# Cleaning time of a denuded zone above a precipitate-rich bulk

**Student:** A silicon wafer has a sink-free layer on top and precipitates below. Dissolved iron must leave the layer. Why is the cleaning time not simply the width squared divided by the diffusivity?

**Lecturer:** That quotient has the right dimension, but it fixes neither the numerical factor nor the effect of the precipitates. Both follow from a boundary-value problem. Let $x$ be the depth, with the surface at $x=0$, the sink-free zone in $0<x<w$ and the precipitate-rich bulk in $x>w$. The premises are these.

1. The temperature is constant, and mobile iron has one constant diffusivity $D$ in both regions.
2. The equilibrium concentration $c_s$ of dissolved iron is constant and the same in both regions. Directly at a precipitate the concentration equals $c_s$.
3. The bulk holds $n$ spherical precipitates per volume, each of capture radius $r_0$. Both numbers stay constant in time.
4. Each precipitate is fed by the steady diffusion field of an isolated sphere. The value far from the sphere is the local concentration $c(x,t)$, averaged over a plane parallel to the surface.
5. The surface reflects iron: no flux crosses $x=0$.
6. The bulk is thick enough to be treated as extending to $x\to\infty$, and the concentration stays bounded there.

The quantity to follow is the excess $u=c-c_s$, because capture stops at $u=0$.

**Student:** The precipitates are separate spheres. How do they become a smooth loss term in one dimension?

**Lecturer:** Through premise 4. Let $v(r)$ be the excess at distance $r$ from the centre of one precipitate. Steady diffusion with spherical symmetry requires

$$\frac{1}{r^2}\frac{d}{dr}\left(r^2\frac{dv}{dr}\right)=0,\qquad v(r_0)=0,\qquad v(\infty)=u .$$

The first equation makes $r^2\,dv/dr$ a constant, so $v$ is a constant plus a multiple of $1/r$. The two boundary values then give

$$v(r)=u\left(1-\frac{r_0}{r}\right).$$

The number of atoms arriving per time is the area of the sphere times the inward flux:

$$4\pi r_0^2\,D\,\frac{dv}{dr}\bigg|_{r_0}=4\pi r_0^2\,D\,\frac{u}{r_0}=4\pi D r_0u .$$

With $n$ such spheres per volume, the loss rate per volume is $4\pi n r_0Du$. Define the capture length

$$l=\frac{1}{\sqrt{4\pi n r_0}} .$$

The loss rate becomes $Du/l^2$, and conservation of iron gives

$$\frac{\partial u}{\partial t}=D\frac{\partial^2u}{\partial x^2}\quad(0<x<w),\qquad
\frac{\partial u}{\partial t}=D\frac{\partial^2u}{\partial x^2}-\frac{D}{l^2}u\quad(x>w).$$

**Student:** What joins the two equations at $x=w$? The loss term jumps there.

**Lecturer:** The loss per volume jumps, but it stays finite. A slab of vanishing thickness around $x=w$ therefore captures a vanishing amount of iron, so the flux is continuous. Because $D$ is the same on both sides, $\partial u/\partial x$ is continuous. The concentration is continuous too, since a jump would imply an infinite diffusion flux. The equal values of $c_s$ carry this continuity over to $u$.

## The modes

**Student:** Why look for exponential decay at all?

**Lecturer:** The equations are linear and their coefficients do not depend on time, so products of a profile and an exponential solve them. Put $u=\varphi(x)e^{-Dst}$. Then

$$\varphi''=-s\varphi\quad(0<x<w),\qquad \varphi''=\left(\frac{1}{l^2}-s\right)\varphi\quad(x>w),$$

with $\varphi'(0)=0$ and with $\varphi,\varphi'$ continuous at $w$. A localized mode is one that decays exponentially into the bulk.

**Student:** Could $s$ be complex, so that the excess oscillates in time, or negative, so that it grows?

**Lecturer:** Take a localized mode, multiply its equation by the complex conjugate $\varphi^*$ and integrate over all depths. One integration by parts gives

$$s\int_0^\infty|\varphi|^2dx=\int_0^\infty|\varphi'|^2dx+\frac{1}{l^2}\int_w^\infty|\varphi|^2dx .$$

The boundary terms vanish at the surface because $\varphi'(0)=0$, cancel at $w$ by continuity, and vanish at infinity by decay. The right side is real and nonnegative. It could be zero if $\varphi$ were constant everywhere and zero in the bulk, but then there would be no mode. Hence $s$ is real and positive, and we may write $s=q^2$ with $q>0$.

In the bulk, a decaying real exponential needs $q^2<1/l^2$. Define

$$\kappa=\sqrt{\frac{1}{l^2}-q^2}>0 .$$

The reflecting surface selects the cosine in the zone, and continuity of $\varphi$ fixes the bulk amplitude:

$$\varphi(x)=\begin{cases}\cos(qx),&0\le x\le w,\\ \cos(qw)\,e^{-\kappa(x-w)},&x\ge w.\end{cases}$$

Continuity of $\varphi'$ requires

$$q\sin(qw)=\kappa\cos(qw).$$

Here $\cos(qw)$ cannot vanish, since the sine would then have to vanish at the same argument. Division gives

$$q\tan(qw)=\kappa .$$

**Student:** There is still a square root in $\kappa$. If you square the condition, do you not admit false solutions?

**Lecturer:** Squaring loses the sign, so we keep the condition $\tan(qw)>0$ beside the squared equation. Squaring and inserting $\kappa^2$ gives

$$q^2\tan^2(qw)+q^2=\frac{1}{l^2}
\quad\Longrightarrow\quad
\frac{q^2}{\cos^2(qw)}=\frac{1}{l^2}
\quad\Longrightarrow\quad
\cos^2(qw)=q^2l^2 .$$

In the first interval, $0<qw<\pi/2$, both tangent and cosine are positive. The condition is therefore

$$\boxed{\cos(qw)=ql,\qquad 0<qw<\frac{\pi}{2}.}$$

**Student:** Does this have a solution for every width, even a very thin zone?

**Lecturer:** Consider $g(q)=\cos(qw)-ql$. It equals $1$ at $q=0$ and $-\pi l/(2w)$ at $qw=\pi/2$. Between these points it decreases strictly, because both of its terms do. There is one root for every positive $w$ and $l$. At the root $ql=\cos(qw)<1$, so $\kappa$ is real and positive, as the localized profile demands.

**Student:** You found the first root. What excludes a slower mode elsewhere, perhaps one spread through the bulk?

**Lecturer:** Every other localized mode has $qw>\pi/2$, hence a larger $q$ and a faster decay. For the remaining bounded modes, look at the bulk equation. If $1/l^2-s$ is not real, or is positive, its square roots have a nonzero real part. One bulk solution then grows and one decays. Boundedness selects the decaying one, and that mode is localized and already counted. A bounded mode that does not decay into the bulk therefore has real $s\ge1/l^2$. The first root has $q^2<1/l^2$, so it is slower than all of these.

The slowest decay is thus $e^{-t/\tau}$ with

$$\tau=\frac{1}{Dq^2}.$$

## What the decay time says about the iron

**Student:** A real starting profile is not this mode. If I begin with a uniform excess, what exactly decays with $\tau$?

**Lecturer:** A weighted mean of the excess does, from the first moment on. Use the slowest mode as the weight:

$$M(t)=\frac{\int_0^\infty\varphi(x)\,u(x,t)\,dx}{\int_0^\infty\varphi(x)\,dx}.$$

The weight is positive at every depth, because $\cos(qx)>0$ for $0\le x\le w$ when $qw<\pi/2$. So $M$ is a genuine average. Insert the diffusion equation into the time derivative of the numerator and integrate by parts twice:

$$\frac{d}{dt}\int_0^\infty\varphi u\,dx
=D\int_0^\infty u\,\varphi''dx-\frac{D}{l^2}\int_w^\infty u\,\varphi\,dx
=-Dq^2\int_0^\infty\varphi u\,dx .$$

The boundary terms combine to $D[\varphi\,\partial u/\partial x-u\varphi']$. At $x=0$ both derivatives vanish. At $x=w$ the contributions from the two sides cancel. At infinity $\varphi$ and $\varphi'$ vanish exponentially, while $u$ and its slope are taken as bounded. Therefore

$$M(t)=M(0)\,e^{-t/\tau}.$$

For a uniform initial excess $u_0$, $M(0)=u_0$. Reducing the weighted mean to a fraction $f$ of its initial value takes

$$t_f=\tau\ln\frac{1}{f}.$$

**Student:** The average reaches into the bulk. Does it still tell me about the zone?

**Lecturer:** Calculate the weight in each region. The zone contributes $\sin(qw)/q$. The bulk contributes

$$\frac{\cos(qw)}{\kappa}=\frac{\cos^2(qw)}{q\sin(qw)},$$

where $\kappa=q\tan(qw)$ was used. The sum is

$$\int_0^\infty\varphi\,dx=\frac{\sin^2(qw)+\cos^2(qw)}{q\sin(qw)}=\frac{1}{q\sin(qw)} .$$

Dividing the zone part by the sum leaves a share $\sin^2(qw)=1-q^2l^2$ for the zone and $q^2l^2$ for the bulk. When $l/w\to0$, $q$ remains below $\pi/(2w)$, so $ql\to0$ and the whole weight moves into the zone.

## The thick zone

**Student:** The boxed equation is transcendental. Where does a formula with $w+l$ come from?

**Lecturer:** Set $z=qw$ and $\lambda=l/w$, so that $\cos z=\lambda z$. Measure the distance from the upper end of the interval by $\delta=\pi/2-z$. Since $\cos z=\sin\delta$,

$$\sin\delta=\lambda z=\lambda\left(\frac{\pi}{2}-\delta\right).$$

The right side is below $\lambda\pi/2$, so $\delta\to0$ as $\lambda\to0$. Replacing $\sin\delta$ by $\delta$ to leading order gives $\pi/2-z=\lambda z$, or

$$z\simeq\frac{\pi}{2(1+\lambda)},\qquad q\simeq\frac{\pi}{2(w+l)} .$$

The corresponding time is

$$\boxed{\tau_0=\frac{4(w+l)^2}{\pi^2D}\qquad(w\gg l).}$$

**Student:** You dropped a cubic term but kept $l$ beside $w$. Is that consistent?

**Lecturer:** It is, and the next term proves it. With $\sin\delta=\delta-\delta^3/6+O(\delta^5)$, the root condition becomes

$$(1+\lambda)z=\frac{\pi}{2}-\frac{\delta^3}{6}+O(\delta^5),\qquad \delta=\frac{\pi\lambda}{2}+O(\lambda^2).$$

Hence

$$(1+\lambda)z=\frac{\pi}{2}\left[1-\frac{\pi^2\lambda^3}{24}+O(\lambda^4)\right].$$

The time is proportional to $1/z^2$, so

$$\frac{\tau}{\tau_0}=1+\frac{\pi^2}{12}\left(\frac{l}{w}\right)^3+O\!\left(\frac{l^4}{w^4}\right).$$

The square $(w+l)^2$ contains corrections of relative order $l/w$ and $l^2/w^2$. Both are retained correctly, because the first error is of third order.

**Student:** Does the short formula err on the safe side?

**Lecturer:** No. For $\delta>0$, $\sin\delta<\delta$. Thus $\lambda z<\pi/2-z$, which gives $z<\pi/[2(1+\lambda)]$ and therefore

$$\tau>\tau_0$$

for every positive $l$ and $w$. The short formula is a lower bound on the modal time.

**Student:** Can I see the extra $l$ without expanding anything?

**Lecturer:** Extend the zone by $l$ and put a perfectly absorbing plane at $x=w+l$. The slowest mode between a reflecting plane and this absorbing plane is $\cos[\pi x/(2(w+l))]$, and its decay time is $\tau_0$. The capture length acts as an added diffusion distance: iron must enter the bulk before it is captured.

**Student:** Then what happens if the zone disappears? The short formula still gives a finite time.

**Lecturer:** It gives $4l^2/(\pi^2D)$, but the premise $w\gg l$ has been abandoned. The full condition has $qw\to0$ as $w\to0$, since $q<1/l$. Then $ql=\cos(qw)\to1$ and

$$\tau\to\frac{l^2}{D}.$$

This is the decay time of a uniform excess in the bulk, whose loss rate is $Du/l^2$. The short formula is too small by the factor $\pi^2/4$ in this limit.

## Two objections about the sinks

**Student:** Why not add precipitates until the zone cleans as fast as I like?

**Lecturer:** Adding precipitates shortens $l$ but leaves $w$ unchanged. Since $l\propto n^{-1/2}$ at fixed $r_0$,

$$\frac{d\ln\tau_0}{d\ln n}=\frac{2}{w+l}\,\frac{dl}{d\ln n}=-\frac{l}{w+l}.$$

For $l\ll w$, this response is weak. The bound $\tau>\tau_0$ also gives

$$\tau>\frac{4w^2}{\pi^2D}$$

at every precipitate density. Diffusion across the zone sets this floor.

**Student:** And if the surface is a sink as well?

**Lecturer:** Replace premise 5 by an external sink that holds $u(0,t)=0$. The zone profile becomes $\sin(qx)$, and matching its value and slope to the decaying bulk profile gives

$$q\cot(qw)=-\kappa .$$

The cotangent must be negative, so the first possible interval is $\pi/2<qw<\pi$. Squaring gives $\sin^2(qw)=q^2l^2$, and the sine is positive there:

$$\sin(qw)=ql,\qquad \frac{\pi}{2}<qw<\pi .$$

On this interval $\sin(qw)-ql$ decreases strictly and ends below zero. A root exists if the starting value $1-\pi l/(2w)$ is positive, that is, if $w>\pi l/2$. For $w\gg l$, set $qw=\pi-\epsilon$. To leading order $\epsilon=\lambda(\pi-\epsilon)$, hence

$$q\simeq\frac{\pi}{w+l},\qquad \tau_{\mathrm{abs}}\simeq\frac{(w+l)^2}{\pi^2D}.$$

This is one quarter of $\tau_0$. The factor 4 in the boxed time therefore belongs to the reflecting surface.

## Iron under a denuded zone

**Student:** Put numbers in. What does the result give for iron in silicon at 600 °C?

**Lecturer:** Take a model wafer with $w=$ 20 µm and a reflecting surface. Its assumed parameters are an iron diffusivity $D=$ 1.5 × 10⁻⁷ cm²/s at this temperature, a precipitate density $n=$ 10¹¹ cm⁻³ and a capture radius $r_0=$ 50 nm. The times below belong to this model.

The capture length is $l=$ 3.99 µm, so $l/w=$ 0.199. Solving $\cos z=\lambda z$ in the first interval gives $qw=$ 1.307. The results are:

| Quantity | Value |
|---|---:|
| Modal time $\tau$ from the full condition | 15.6 s |
| Thick-zone time $\tau_0$ | 15.5 s |
| Floor $4w^2/(\pi^2D)$ | 10.8 s |
| Share of the weight of $M$ in the zone | 93.2 % |

**Student:** Do these parameters respect the picture of isolated spheres in a smooth bulk?

**Lecturer:** The length $n^{-1/3}$, which measures the precipitate spacing, is 2.15 µm. It exceeds $r_0$ by more than a factor of 20 and is smaller than $l$. The diffusion time over this spacing, $n^{-2/3}/D=$ 0.309 s, is less than a tenth of $\tau$. The lengths are thus ordered $r_0<n^{-1/3}<l$, but the spacing is more than half of $l$, so the smooth bulk of premise 4 remains an assumption of the model.

**Student:** One decay time still leaves a fraction $1/e$. How long until the weighted mean excess has fallen to 0.01 of its initial value?

**Lecturer:** Use $t_f=\tau\ln(1/f)$. The model needs 71.9 s at temperature, and the short formula, with $\tau_0$ in place of $\tau$, gives 71.6 s.

How thick must the zone be for the short formula to serve? The plot shows $\tau$, $\tau_0$ and the diffusion floor against the zone width $w$, with $D=$ 1.5 × 10⁻⁷ cm²/s, $n=$ 10¹¹ cm⁻³ and $r_0=$ 50 nm held fixed. For $w$ well above $l$ the curves of $\tau$ and $\tau_0$ run together, whereas for $w<l$ the full time levels off towards $l^2/D$ and the short formula falls visibly below it.

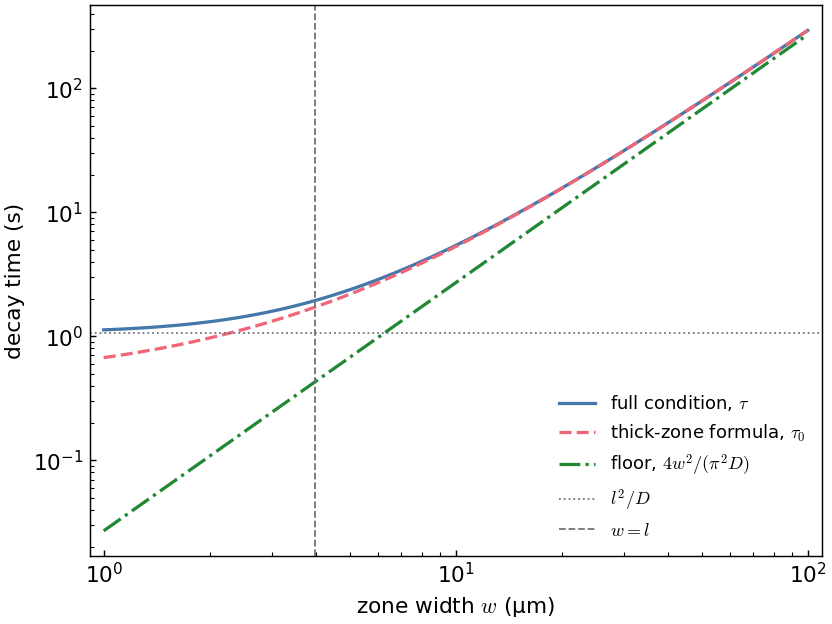

